**Response of peroxide pot life and iron partition in a ferric slurry**

A well-mixed day tank at 298 K holds 10 ppm by mass of dissolved iron and hydrogen peroxide. How do the partition r = [Fe²⁺]/[Fe³⁺] and the pot life, defined here as the peroxide half-life t, respond to each of these changes made alone?

(a) Total iron is doubled.
(b) The initial peroxide concentration is doubled.
(c) k₅ is made four times larger.
(d) k₂ is made four times larger.
(e) The tank warms to 308 K.

**Model**

Charges and protons are balanced by water at fixed pH:

Fe³⁺ + H₂O₂ → Fe²⁺ + HO₂ (k₁)
Fe²⁺ + H₂O₂ → Fe³⁺ + OH (k₂)
OH + H₂O₂ → HO₂ + H₂O (the sole sink of OH)
HO₂ + Fe³⁺ → Fe²⁺ + O₂ (k₄)
HO₂ + Fe²⁺ → Fe³⁺ + H₂O₂ (k₅)

No other reactions are included. Total iron C is constant, and OH, HO₂ and Fe²⁺ are in steady state. Write a = [Fe³⁺], b = [Fe²⁺], x = [HO₂] and P = [H₂O₂]. The balances are

HO₂: k₁aP + k₂bP = k₄ax + k₅bx
Fe²⁺: k₁aP + k₄ax = k₂bP + k₅bx

Their sum gives k₁aP = k₅bx, and their difference gives k₂bP = k₄ax. Eliminating x,

r = √(k₁k₄/(k₂k₅)).

Peroxide is lost at the rate k₁aP + 2k₂bP − k₅bx = 2k₂bP, where the last term on the left is the peroxide returned by step 5. Hence

−dP/dt = 2√(k₁k₂k₄/k₅) aP.

With a = C/(1 + r), this is −dP/dt = KP, where

K = 2k₂Cr/(1 + r), t = ln 2/K.

**Prediction by reasoning**

(a) C is absent from r and proportional to K. The partition stays and t halves.

(b) P is absent from both r and K. Partition and t stay, while the initial loss rate doubles.

(c) Faster step 5 returns Fe²⁺ to Fe³⁺, so r halves. Less Fe²⁺ attacks peroxide, and t grows by the factor (2 + r)/(1 + r), which tends to 2 for small r.

(d) Again r halves, but each remaining Fe²⁺ reacts four times faster. The second effect wins: t changes by the factor (2 + r)/[4(1 + r)], which tends to 1/2 for small r.

(e) Let each constant follow the Arrhenius law, with assumed activation energies E₁ = 100, E₂ = 40, E₄ = 30 and E₅ = 40 kJ/mol. Then r carries (E₁ + E₄ − E₂ − E₅)/2 = 25 kJ/mol and k₂r carries (E₁ + E₂ + E₄ − E₅)/2 = 65 kJ/mol. Both are positive, so warming raises r and k₂r. Since k₂ also rises and r/(1 + r) increases with r, K rises and t falls.

**Calculation**

The assumed rate constants at 298 K, in m³ mol⁻¹ s⁻¹, are k₁ = 2 × 10⁻⁶, k₂ = 0.06, k₄ = 20 and k₅ = 1000. An assumed slurry density of 1 g/cm³ gives C = 0.179 mol/m³. The starting state has r = 8.16 × 10⁻⁴ and t = 11.0 hours.

| Change | New r | New t (hours) | New t / old t |
|---|---|---|---|
| (a) C doubled | 8.16 × 10⁻⁴ | 5.49 | 0.5000 |
| (b) initial P doubled | 8.16 × 10⁻⁴ | 11.0 | 1 |
| (c) k₅ four times larger | 4.08 × 10⁻⁴ | 22.0 | 1.999 |
| (d) k₂ four times larger | 4.08 × 10⁻⁴ | 5.49 | 0.4998 |
| (e) 308 K | 0.00113 | 4.69 | 0.4268 |

The signs agree with the reasoning. Changes (c) and (d) give the same partition but move the pot life in opposite directions, so r alone does not determine the pot life. These values belong to the model with its assumed constants.

The pot life relative to its starting value is plotted against the factor by which C, k₂, k₅ or the initial P is multiplied alone, with all other quantities held at their starting values for 298 K and 10 ppm of iron. It falls most steeply with C and more gently with k₂, rises with k₅, and does not respond to the initial P.

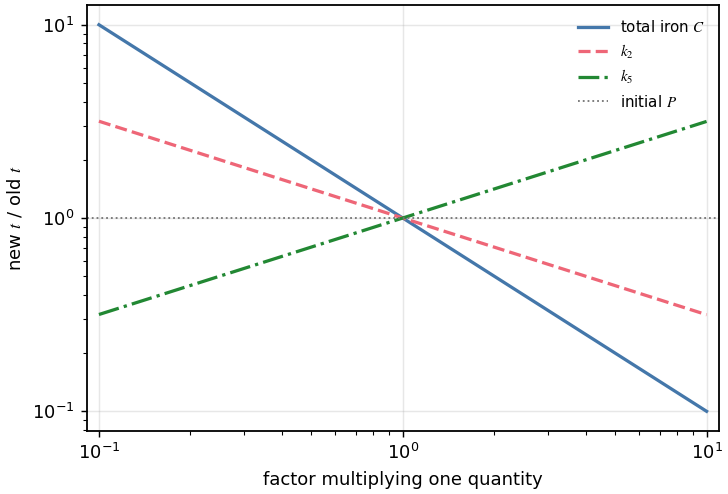

